\section*{Shadow length and sealing height of a seed array}

A parallel vapour beam that arrives at angle $a$ from the substrate normal casts a shadow of length
\begin{equation}
L = h\tan a
\label{eq:L}
\end{equation}
behind a seed of height $h$. Let the next seed of the same height stand across a clear gap $g$, measured along the beam's direction on the substrate. The substrate in that gap stops receiving flux when $h$ reaches the sealing height
\begin{equation}
h^{*} = \frac{g}{\tan a} = g\cot a .
\label{eq:hstar}
\end{equation}
For $h>h^{*}$ the beam strikes the top $h^{*}$ of the side wall that faces it, and the rest of that wall is dark. The other side walls receive no direct flux.

\subsection*{Geometry and conventions}

The seeds are rectangular posts with flat tops and vertical walls. They stand in straight rows along the beam's direction on the substrate, and all posts have equal height and equal width across the row. The substrate is flat, and $0<a<\pi/2$.

\begin{itemize}
\item $x$ is the horizontal distance along the row, in the sense in which the atoms travel. The gap runs from $x=0$ to $x=g$.
\item $z$ is the height above the substrate, and $s=h-z$ is the depth below the post tops.
\item The \emph{lee wall} at $x=0$ belongs to the post nearer the source. The \emph{far wall} at $x=g$ faces the beam.
\item $J$ is the number of atoms that cross unit area perpendicular to the beam in unit time.
\end{itemize}

The atoms' direction of travel has components $(\sin a,\,-\cos a)$ along $(x,z)$ and none across the row. Each vertical plane along the row can therefore be treated by itself. An atom that travels above the open lane between two rows stays above that lane until it lands, so the lanes remain lit. Sealing concerns the strips of substrate between successive posts of a row.

\subsection*{Values for germanium on tungsten posts}

Take germanium arriving at 87$^\circ$ on tungsten posts 50 nm high. Equations (\ref{eq:L}) and (\ref{eq:hstar}) contain lengths and an angle, so no material property of either element enters. The shadow length is 954.1 nm. The table applies the result to three gaps.

\begin{center}
\begin{tabular}{rrrr}
gap $g$ (nm) & $h^{*}$ (nm) & lit substrate (nm) & struck top of far wall (nm)\\
\hline
200 & 10.5 & 0 & 10.5\\
900 & 47.2 & 0 & 47.2\\
1200 & 62.9 & 245.9 & 50
\end{tabular}
\end{center}

The first two gaps are shorter than the shadow and are sealed. The third is longer: a strip of substrate next to the far wall is lit, and so is the whole of that wall.

The sealing height falls as the beam becomes more grazing, and it drops below the post height at 86.8$^\circ$ for the gap of 900 nm and at 87.6$^\circ$ for that of 1200 nm. The curves show $h^{*}$ against $a$ for the three gaps of the table, each held fixed, and the horizontal line marks the post height of 50 nm. A gap is sealed where its curve lies below this line, as it does over the whole plotted range for the gap of 200 nm.

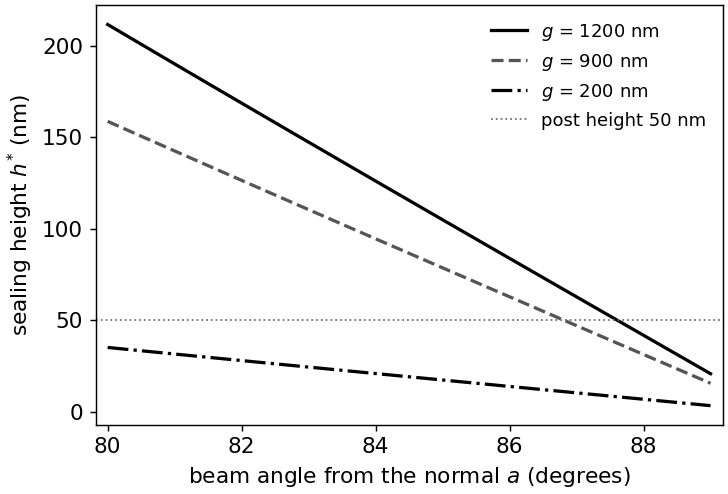

\subsection*{Route A: trace each point back to the source}

This route asks, for a chosen point in the gap, whether the straight line back to the source is free.

\paragraph{Step 1: the backward line.} Choose a point $(x,z)$ with $0<x\le g$ and $0\le z\le h$. Going back against the direction of travel by a distance $q$ leads to
\begin{equation}
(x-q\sin a,\; z+q\cos a), \qquad q\ge 0 .
\end{equation}
The line moves towards the source and rises. It reaches the plane of the lee wall, $x=0$, at $q=x/\sin a$. Its height there is
\begin{equation}
Z = z + x\cot a .
\label{eq:Z}
\end{equation}

\paragraph{Step 2: lit or dark.} If $Z<h$, the line runs into the lee wall and the point is dark. If $Z>h$, the line passes above the edge of that post. Further back it is higher still, and every post has height $h$, so no other post can block it. The point is then lit. The criterion for a lit point is
\begin{equation}
z + x\cot a > h .
\label{eq:lit}
\end{equation}
Equality describes a ray that grazes the edge. In the vertical plane it marks one point of the substrate or of the far wall, and a single point has no length on which to collect flux.

\paragraph{Step 3: the substrate.} Set $z=0$ in (\ref{eq:lit}). A point of the substrate is lit if
\begin{equation}
x > h\tan a ,
\end{equation}
which gives the shadow length (\ref{eq:L}). The position of the far wall was not used, so the same length holds for a seed that stands alone. In the gap, the lit length of substrate is
\begin{equation}
\ell =
\begin{cases}
g-h\tan a, & h<g\cot a,\\
0, & h\ge g\cot a .
\end{cases}
\label{eq:ell}
\end{equation}
The second line is the sealing condition, with the height (\ref{eq:hstar}).

\paragraph{Step 4: the far wall.} Set $x=g$ in (\ref{eq:lit}). A point of the far wall is lit if
\begin{equation}
z > h-g\cot a = h-h^{*} .
\end{equation}
For $h>h^{*}$ the right side is positive. The wall is dark from its foot up to $h-h^{*}$ and struck from there to its top, over a length $h^{*}$. For $h\le h^{*}$ the right side is zero or negative, and the whole wall is struck. The struck length is therefore
\begin{equation}
d=\min(h,\,h^{*}) .
\label{eq:d}
\end{equation}

\paragraph{Step 5: the other walls.} The atoms move towards larger $x$, away from the lee wall, so none arrives on it. They have no velocity across the row, so the flux through the two walls parallel to the row is zero. The far wall is the one side wall of the four that is struck.

\subsection*{Route B: solve the conservation law for atoms in flight}

This route traces no line of sight. It treats the atoms in the gap as a density field and finds that field from particle conservation and its values on the boundary.

\paragraph{Step 1: the equation.} Let $n(x,s)$ be the number of atoms in flight per unit volume, and let all of them have speed $v$. In the coordinates $(x,s)$ the velocity is $(v\sin a,\,v\cos a)$, because $s$ increases downwards. In a steady state without collisions, as many atoms leave each small volume as enter it:
\begin{equation}
\sin a\,\frac{\partial n}{\partial x}+\cos a\,\frac{\partial n}{\partial s}=0 .
\label{eq:cont}
\end{equation}
The speed has cancelled.

\paragraph{Step 2: the boundary values.} Atoms enter the gap through its mouth, $s=0$. They come from above the post tops, where nothing has intercepted them, so the density there is the beam's density $n_0=J/v$. The lee wall emits no atoms. Hence
\begin{equation}
n(x,0)=n_0, \qquad n(0,s)=0 .
\label{eq:bc}
\end{equation}
The far wall and the substrate absorb what reaches them. They are outflow boundaries and prescribe no value of $n$.

\paragraph{Step 3: transform over depth.} Let the gap first be bottomless, and define
\begin{equation}
N(x,p)=\int_0^{\infty} e^{-ps}\,n(x,s)\,ds, \qquad p>0 .
\end{equation}
Integration by parts turns $\partial n/\partial s$ into $pN-n_0$. Equation (\ref{eq:cont}) becomes an ordinary differential equation in $x$:
\begin{equation}
\sin a\,\frac{dN}{dx}+\cos a\,(pN-n_0)=0, \qquad N(0,p)=0 .
\end{equation}
Its solution is
\begin{equation}
N(x,p)=\frac{n_0}{p}\left(1-e^{-p\,x\cot a}\right).
\label{eq:N}
\end{equation}

\paragraph{Step 4: transform back.} The right side of (\ref{eq:N}) is an elementary integral:
\begin{equation}
\frac{n_0}{p}\left(1-e^{-p\,x\cot a}\right)=\int_0^{x\cot a} e^{-ps}\,n_0\,ds .
\end{equation}
A Laplace transform determines its function apart from values on a set of zero length. Therefore
\begin{equation}
n(x,s)=
\begin{cases}
n_0, & s<x\cot a,\\
0, & s>x\cot a .
\end{cases}
\label{eq:n}
\end{equation}
The step in density lies along $s=x\cot a$. This line is parallel to the velocity, so no atoms cross it and conservation holds there too.

\paragraph{Step 5: put the substrate back.} An absorbing substrate at $s=h$ leaves the boundary values (\ref{eq:bc}) unchanged for $s<h$. These values fix the density. To see this, let $u$ be the difference of two bounded, piecewise smooth solutions. It vanishes at the mouth and at the lee wall, and conservation allows it to jump only across lines parallel to the velocity. Then $u^2$ obeys (\ref{eq:cont}) as well. Integrating over the box $0<x<X$, $0<s<S$ gives
\begin{equation}
\sin a\int_0^S u^2(X,s)\,ds+\cos a\int_0^X u^2(x,S)\,dx=0 .
\end{equation}
Neither term can be negative, so both are zero. This holds for every box in the gap, hence $u=0$ apart from values on jump lines. The solution (\ref{eq:n}) is the density above the substrate.

\paragraph{Step 6: read off the result.} On the substrate $s=h$, and (\ref{eq:n}) gives atoms where $x>h\tan a$. This is the shadow length (\ref{eq:L}). No such $x$ lies inside the gap when $h\ge g\cot a$, which is the sealing condition. On the far wall $x=g$, and atoms arrive at depths $s<g\cot a$. If the wall is taller than this, its top $h^{*}$ is struck and the rest is dark.

\paragraph{Step 7: count the atoms.} The flux per unit area is $nv\cos a=J\cos a$ on lit substrate and $nv\sin a=J\sin a$ on the struck wall. Per unit width across the row, the mouth admits $Jg\cos a$. For a sealed gap the far wall collects
\begin{equation}
J\sin a\; h^{*}=J\sin a\; g\cot a=Jg\cos a ,
\end{equation}
which is the entire intake. For an open gap the wall and the substrate share it:
\begin{equation}
J\sin a\;h+J\cos a\,(g-h\tan a)=Jg\cos a .
\end{equation}
The post tops receive $J\cos a$ per unit area. The struck wall thus receives $\tan a$ times as much, a factor of 19.1 at 87$^\circ$.

\subsection*{What each route assumes}

\paragraph{Both routes.} The atoms fly in straight lines with one common direction. The substrate is flat, and the posts have the shape, alignment and equal heights stated above. The result describes the geometry at one moment, with $h$ and $g$ taken at that moment. Dark surfaces receive no atoms at all if every atom stays where it first lands. If some atoms leave again, both routes still give the places of first impact.

\paragraph{Route A.} The criterion (\ref{eq:lit}) uses the direction of travel and the outline of the posts. It requires neither a steady beam, nor a uniform one, nor a common speed.

Because it treats one direction at a time, it also handles a beam with a small spread. Let the directions fill the range from $a-\delta$ to $a+\delta$ within the vertical plane of the row, with $0<\delta<a$ and $a+\delta<\pi/2$. The substrate is completely dark up to $h\tan(a-\delta)$ and fully lit beyond $h\tan(a+\delta)$. A gap is sealed against all directions when
\begin{equation}
h\ge \frac{g}{\tan(a-\delta)} .
\end{equation}
For an assumed $\delta$ of 0.5$^\circ$, the two limits on the substrate are 817.5 nm and 1145.2 nm. The gap of 900 nm then needs posts 55.0 nm high. The posts of 50 nm, which seal it against a parallel beam, leave a strip of 82.5 nm exposed to the steepest rays.

Unequal heights can be treated in the same way. Let the post on the source side have height $h_1$, the post that carries the far wall height $h_2$, and let no post nearer the source exceed $h_1$. The substrate is sealed when $h_1\ge g\cot a$. The struck part of the far wall then has length $h_2-h_1+g\cot a$ if this is positive, and is absent otherwise.

\paragraph{Route B.} The calculation assumes a steady beam, one speed and a uniform density $n_0$ across the mouth. In return it gives the amount of flux on each surface as well as the boundary between lit and dark.

The single speed can be relaxed: equation (\ref{eq:cont}) is linear and free of $v$, so the densities of several speed groups add and share the same step. The uniform density can be relaxed too. If the mouth has a density $f(x)$, the solution is
\begin{equation}
n(x,s)=f(x-s\tan a)\quad\text{for } s<x\cot a ,
\end{equation}
and zero for $s>x\cot a$. The flux now varies along the lit surfaces. With $f>0$ across the whole mouth, the edge of the shadow and the sealing height remain those of (\ref{eq:L}) and (\ref{eq:hstar}).